# Periodic steady state by shooting Newton

**Question.** A circuit driven with period $T$ has $n$ state variables.

(a) Derive the Newton update for its periodic steady state.
(b) Show that one update suffices for a linear circuit, and bound the error for a nonlinear one.
(c) Find how many periods a plain transient analysis needs, and the resulting gain.
(d) Apply the results to a charge pump with a 1 nF reservoir clocked at 20 MHz.

## Premises and conventions

The state $x\in\mathbb R^n$ obeys
$$\dot x=f(x,t),\qquad f(x,t+T)=f(x,t).$$
The function $f$ is continuously differentiable in $x$. In $t$, $f$ and $\partial f/\partial x$ are piecewise continuous, with jumps at fixed clock instants, where $x$ stays continuous. Solutions exist over a full period for all starting states considered.

The state-transition map $F$ takes the state at $t=0$ to the state at $t=T$. Its Jacobian is $M(x)=\partial F/\partial x$. The norm $\|\cdot\|$ is the largest absolute component of a vector, and for matrices the induced norm. A steady state is written $x^*$, and the error of $x$ is $e=x-x^*$.

## (a) The update

**Steady state as a fixed point.** A solution of period $T$ satisfies $F(x^*)=x^*$. Conversely, let $x(T)=x(0)$. Since $f$ is periodic, $x(t+T)$ solves the same differential equation as $x(t)$ with the same starting value. By uniqueness the two agree, so the solution is periodic. The task is therefore to solve
$$G(x)=F(x)-x=0.$$

**Jacobian.** Let $\Phi(t)=\partial x(t)/\partial x(0)$. Differentiating the circuit equation with respect to the starting state gives
$$\dot\Phi=\frac{\partial f}{\partial x}\bigg|_{x(t),t}\Phi,\qquad \Phi(0)=I,\qquad M=\Phi(T).$$
On the periodic solution, $M$ is the monodromy matrix, and its eigenvalues are the multipliers $\mu_j$.

**Newton step.** Linearising $G$ about the current $x$ and setting the result to zero gives
$$F(x)-x+(M-I)\,\Delta x=0.$$
If 1 is not an eigenvalue of $M$, then $I-M$ is invertible and
$$\boxed{x_{\text{new}}=x+(I-M)^{-1}\bigl(F(x)-x\bigr)}$$

## (b) Error after one update

Expand $F$ about the current $x$ and evaluate it at $x^*$:
$$x^*=F(x^*)=F(x)-M(x)\,e+r.$$
This defines the remainder $r$. Rearranging,
$$F(x)-x=-(I-M)\,e-r.$$
Insert this into the update and subtract $x^*$:
$$e_{\text{new}}=e-e-(I-M)^{-1}r=-(I-M)^{-1}r.$$

**Linear circuit.** Here $f=A(t)x+b(t)$, so $F(x)=Mx+d$ with constant $M$ and $d$. The remainder vanishes, hence $e_{\text{new}}=0$ from every starting state. One update gives the steady state when $F$ and $M$ are evaluated without error.

**Nonlinear circuit.** Let $M(x)$ have Lipschitz constant $K$ on a convex set containing $x$ and $x^*$, and let $\|(I-M)^{-1}\|\le B$ there. The integral form of the remainder is
$$r=-\int_0^1\bigl[M(x-se)-M(x)\bigr]e\,ds,\qquad \|r\|\le\int_0^1Ks\,\|e\|^2ds=\tfrac12K\|e\|^2.$$
Therefore
$$\|e_{\text{new}}\|\le\tfrac12BK\,\|e\|^2.$$

## (c) Plain transient analysis and the gain

Plain transient analysis repeats $x_{k+1}=F(x_k)$. For the linear circuit, subtracting $x^*=Mx^*+d$ gives
$$e_{k+1}=Me_k,\qquad e_k=M^ke_0.$$
Let $M$ be diagonalisable with eigenvectors $u_j$, and let one multiplier $\mu=\mu_1$ satisfy $1>|\mu|>|\mu_j|$ for all $j\ne1$, with $\mu\neq0$. Write $e_0=\sum_jc_ju_j$ with $c_1\ne0$. Then
$$e_k=\mu^k\Bigl[c_1u_1+\sum_{j\ne1}c_j\Bigl(\frac{\mu_j}{\mu}\Bigr)^ku_j\Bigr].$$
The sum tends to zero as $k$ grows, so
$$\frac{\|e_k\|}{\|e_0\|}\simeq\kappa|\mu|^k,\qquad \kappa=\frac{\|c_1u_1\|}{\|e_0\|}.$$
Set the right side equal to the required error reduction $\varepsilon<1$ and take logarithms:
$$N_\kappa=\frac{\ln(1/\varepsilon)+\ln\kappa}{\ln(1/|\mu|)}.$$
Since $\kappa$ does not depend on $\varepsilon$, the leading term for $\varepsilon\to0$ is
$$\boxed{N\simeq\frac{\ln(1/\varepsilon)}{\ln(1/|\mu|)}}$$

**Cost.** Count one unit for integrating one $n$-vector over one period, and leave the algebraic solve uncounted. An update needs $F(x)$ and the $n$ columns of $M$, which is $n+1$ units. The gain of the single linear update is
$$g=\frac{N_\kappa}{n+1},$$
with $N_\kappa$ rounded up when whole periods are counted.

## (d) Charge pump

**Model.** The pump is a voltage doubler with flying capacitor $C_f$, reservoir $C$, load resistance $R_L$ and supply $V$. Each phase lasts $T/2$, and the conducting switch path has total resistance $R$. Assumed parameters are $C_f=$ 20 pF, $R=$ 500 Ω, $R_L=$ 20 kΩ and $V=$ 1 V. The required error reduction is $\varepsilon=$ 10⁻⁶.

Let $y=(v_f,v_o)^{\mathsf T}/V$ hold the flying-capacitor and reservoir voltages, and let $\tau=2t/T$, so that each phase has unit length. Define
$$\alpha=\frac{T}{2RC_f},\qquad \beta=\frac{T}{2RC},\qquad \gamma=\frac{T}{2R_LC}.$$
Their values are 2.50, 0.0500 and 0.00125.

**Phase 1.** The supply charges $C_f$ through $R$, while the reservoir feeds the load:
$$y_f'=\alpha(1-y_f),\qquad y_o'=-\gamma y_o.$$
Integration over unit time gives
$$y\mapsto E_1y+\begin{pmatrix}1-e^{-\alpha}\\0\end{pmatrix},\qquad E_1=\begin{pmatrix}e^{-\alpha}&0\\0&e^{-\gamma}\end{pmatrix}.$$

**Phase 2.** The supply and $C_f$ in series drive the current $(V+v_f-v_o)/R$ into the output node:
$$y_f'=-\alpha(1+y_f-y_o),\qquad y_o'=\beta(1+y_f-y_o)-\gamma y_o.$$
Both derivatives vanish at $p=(-1,0)^{\mathsf T}$. Hence
$$y\mapsto p+E_2(y-p),\qquad E_2=\exp\begin{pmatrix}-\alpha&\alpha\\\beta&-\beta-\gamma\end{pmatrix}.$$

**One period.** Composing the phases, with phase 1 first, gives $F(y)=My+d$ with
$$M=E_2E_1,\qquad d=E_2\begin{pmatrix}2-e^{-\alpha}\\0\end{pmatrix}-\begin{pmatrix}1\\0\end{pmatrix}.$$

| Row | $M$, column 1 | $M$, column 2 | $d$ |
|---|---:|---:|---:|
| flying capacitor | 0.007892 | 0.9019 | −0.8156 |
| reservoir | 0.001483 | 0.9795 | 0.03464 |

**Shooting update.** Start from discharged capacitors, $y=0$. Then $F(0)-0=d$, and the update solves $(I-M)\,y^*=d$. With $D=(1-M_{11})(1-M_{22})-M_{12}M_{21}$,
$$y_f^*=\frac{(1-M_{22})d_1+M_{12}d_2}{D},\qquad y_o^*=\frac{M_{21}d_1+(1-M_{11})d_2}{D}.$$
At the end of phase 2 the steady-state voltages are therefore $v_f^*=$ 0.7627 V and $v_o^*=$ 1.743 V.

**Charge check.** Add the capacitor equations of both phases over one steady period. The reservoir has no net change, so the load charge equals the charge delivered by $C_f$ in phase 2:
$$\frac{T\,\bar v_o}{R_L}=C_f\bigl[v_f(T/2)-v_f^*\bigr],\qquad v_f(T/2)=V-(V-v_f^*)e^{-\alpha}.$$
This gives a mean output voltage $\bar v_o=$ 1.743 V. Integrating $v_o(t)$ over the period gives the same value.

**Multipliers.** The characteristic equation of the $2\times2$ matrix gives
$$\mu_{1,2}=\tfrac12\Bigl[\operatorname{tr}M\pm\sqrt{(\operatorname{tr}M)^2-4\det M}\Bigr].$$
The values are $\mu_1=$ 0.98085 and $\mu_2=$ 0.00652. They are distinct, so $M$ is diagonalisable.

**Plain transient.** The leading estimate is $N=$ 714.7 periods. For the discharged start, $e_0=-y^*$. The part along the slow eigenvector is
$$c_1u_1=\frac{M-\mu_2I}{\mu_1-\mu_2}\,e_0,$$
because this matrix leaves $u_1$ unchanged and removes $u_2$. It gives $\kappa=$ 0.9993 and $N_\kappa=$ 714.6.

All entries of $M$ are positive and both row sums are below 1. Thus $\|M\|<1$, and the error norm falls in every period. The required reduction is first reached after 715 whole periods.

**Gain.** With $n=2$, shooting costs 3 period integrations, so
$$g=\frac{\lceil N_\kappa\rceil}{3},$$
which is 238 for this model pump.

The plot below shows both costs against the reservoir capacitance $C$, with $N_\kappa$ left unrounded, the clock held at 20 MHz, $\varepsilon=$ 10⁻⁶ and the other circuit parameters unchanged. The transient cost rises nearly in proportion to $C$, while the shooting cost stays at 3. The widening vertical distance between the two lines is the gain on the logarithmic scale.

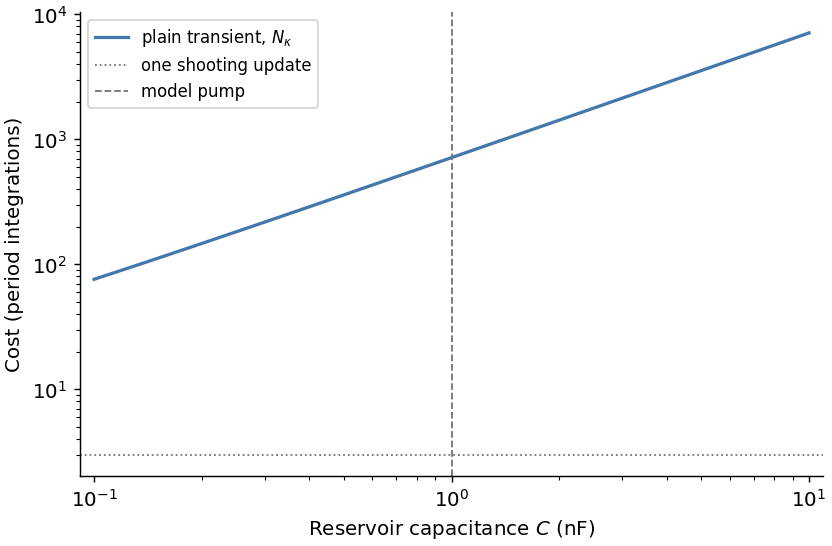

**Stopping test.** Along the slow eigenvector, one transient period changes the state by $(\mu_1-1)e$, where $e$ is the error at the start of the period. The error left at its end is $\mu_1e$, which in magnitude is $\mu_1/(1-\mu_1)=$ 51.2 times the change seen in that period. The error at the start is $1/(1-\mu_1)=$ 52.2 times this change. The factor $(I-M)^{-1}$ in the shooting update supplies the latter amplification, which carries the state from the start of the period to $y^*$ in one step.